Debye-screened Coulomb scattering: margin comments on limits and scaling

1. Premises. Two point ions move classically and elastically in the static repulsion V = (C/r) exp(−r/a), C > 0. E is the relative kinetic energy at infinity, b the impact parameter, χ the deflection, and Q₁ = 2π ∫(1 − cos χ) b db. Put b₀ = C/2E and ε = b₀/a. C, E and a form one dimensionless group, so Q₁ = a² F(ε), and the mass enters through E alone.

2. Deflection. The orbit integral is χ = π + 2 dA/db, with A = ∫√(1 − b²/r² − V/E) dr from the turning point outward (large cutoff, then differentiate). V shifts b² to b² + r²V/E. Expanding in this shift, with z² = r² − b² and z from 0 to ∞:
A₁ = −(1/2E) ∫V dz = −b₀ K₀(b/a)
A₂ = −(1/4E²) d/d(b²) ∫r²V² dz = (b₀²/a) K₀(2b/a)
Hence χ₁ = (2b₀/a) K₁(b/a), the impulse result, and χ₂ = −(4b₀²/a²) K₁(2b/a).

3. Regimes of b for ε ≪ 1 (γ is Euler's constant).
b ≪ b₀: χ ≈ π − 2b/b₀.
b₀ ≪ b ≪ a: χ₁ ≈ (2b₀/b){1 + (b²/2a²)[ln(b/2a) + γ − 1/2]}.
b ≫ a: χ₁ ≈ (2b₀/a) √(πa/2b) exp(−b/a) (1 + 3a/8b).
The crossovers are b ~ b₀ and b ~ a.

4. The constant. Cut at B, with b₀ ≪ B ≪ a. Inside, tan(χ/2) = b₀/b gives 2πb₀² ln(1 + B²/b₀²) → 4πb₀² ln(B/b₀). Outside, 1 − cos χ ≈ χ₁²/2 gives 4πb₀² ∫x K₁²(x) dx from B/a to ∞, which tends to 4πb₀² [ln(2a/B) − γ − 1/2]. B cancels:
Q₁ = 4πb₀² Λ₀, Λ₀ = ln(2a/b₀) − γ − 1/2.

The plot below shows χ against b/a at fixed ε = 0.0108, comparing numerical orbit integration with the bare Coulomb formula tan(χ/2) = b₀/b and the impulse result χ₁. The integrated deflections follow the Coulomb curve at small b and the impulse curve at large b. Well between b₀ and a the two curves nearly coincide, which is where the cut B is placed.

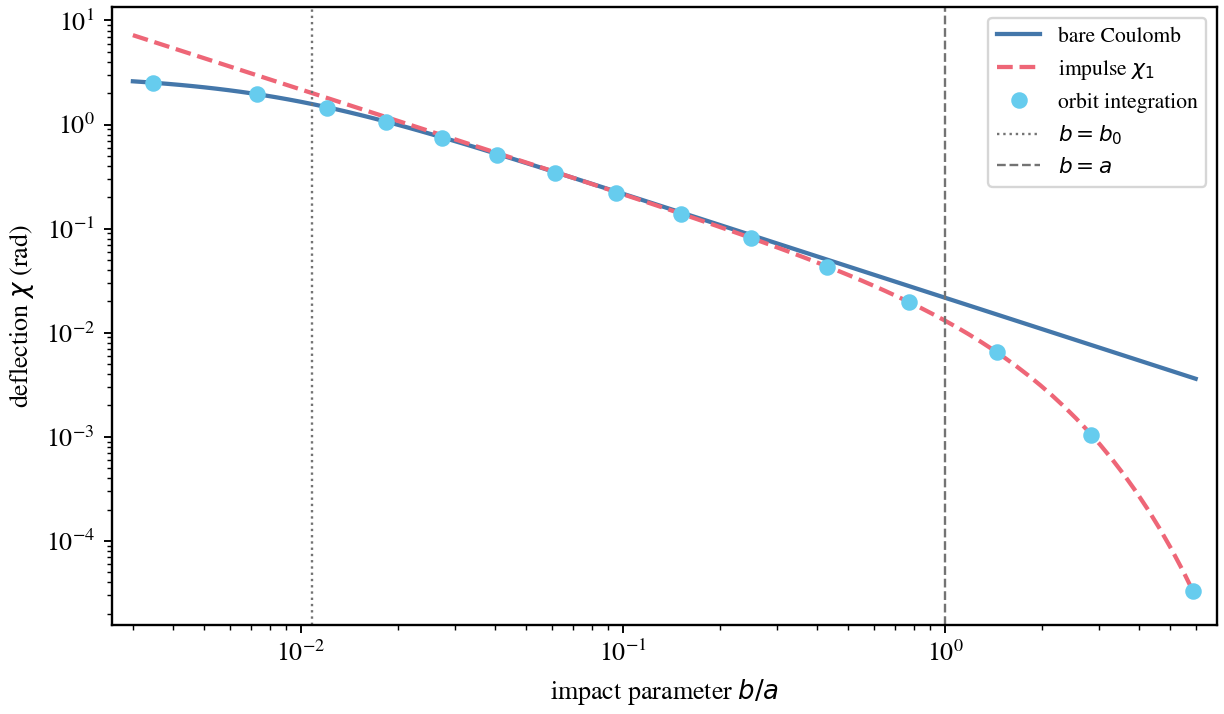

5. First correction. Inside, V ≈ C/r − C/a gives a pure Coulomb orbit with effective energy E + C/a at fixed angular momentum, so b₀ becomes b₀(1 − ε). This adds 4πb₀² ε[1 − 2 ln(B/b₀)]. Outside, χ₁χ₂ adds −16πb₀² ε ∫x K₁(x)K₁(2x) dx, whose integral tends to −½ ln(B/a) − γ/2 − (ln 2)/6. Together, Λ₀ is replaced by
Λ₁ = Λ₀ − 2ε[ln(1/ε) − γ − 1/2 − (ln 2)/3].

6. Scaling. At leading order d ln Q₁/d ln E = −2 + 1/Λ₀ and d ln Q₁/d ln a = 1/Λ₀.

7. Large ε. V = E at r₀ = aw, where w exp(w) = 2ε. For w ≫ 1 the wall is V/E ≈ exp[−(r − r₀)/a]. With c = √(1 − b²/r₀²), its softness adds 2ac[ln(2c) − 1] to the hard-sphere A, hence δχ = −4ab ln(2c)/(r₀²c). Integrating sin χ · δχ over the sphere gives
Q₁ ≈ πa² [w² + (3 − 4 ln 2)w].

8. Crossover in ε. The leading forms 4πb₀²Λ₀ and πr₀² cross at ε = 0.492.

9. Al⁺ on Al⁺ in a model ablation plume. Assume electron density 10¹⁷ cm⁻³, electron temperature 2 eV and E = 2 eV, with electrons alone screening. Then C = e²/4πε₀ and a = √(ε₀kTₑ/nₑe²) = 33.2 nm, b₀ = 0.360 nm and ε = 0.0108.
Λ₀ = 4.142; Λ₁ = 4.072; numerical orbit integration gives 4.075.
With Λ₁, Q₁ = 6.63 nm². The leading-order energy exponent is −1.76. At this a, the crossover of comment 8 lies at E = 0.0440 eV, below the assumed energy.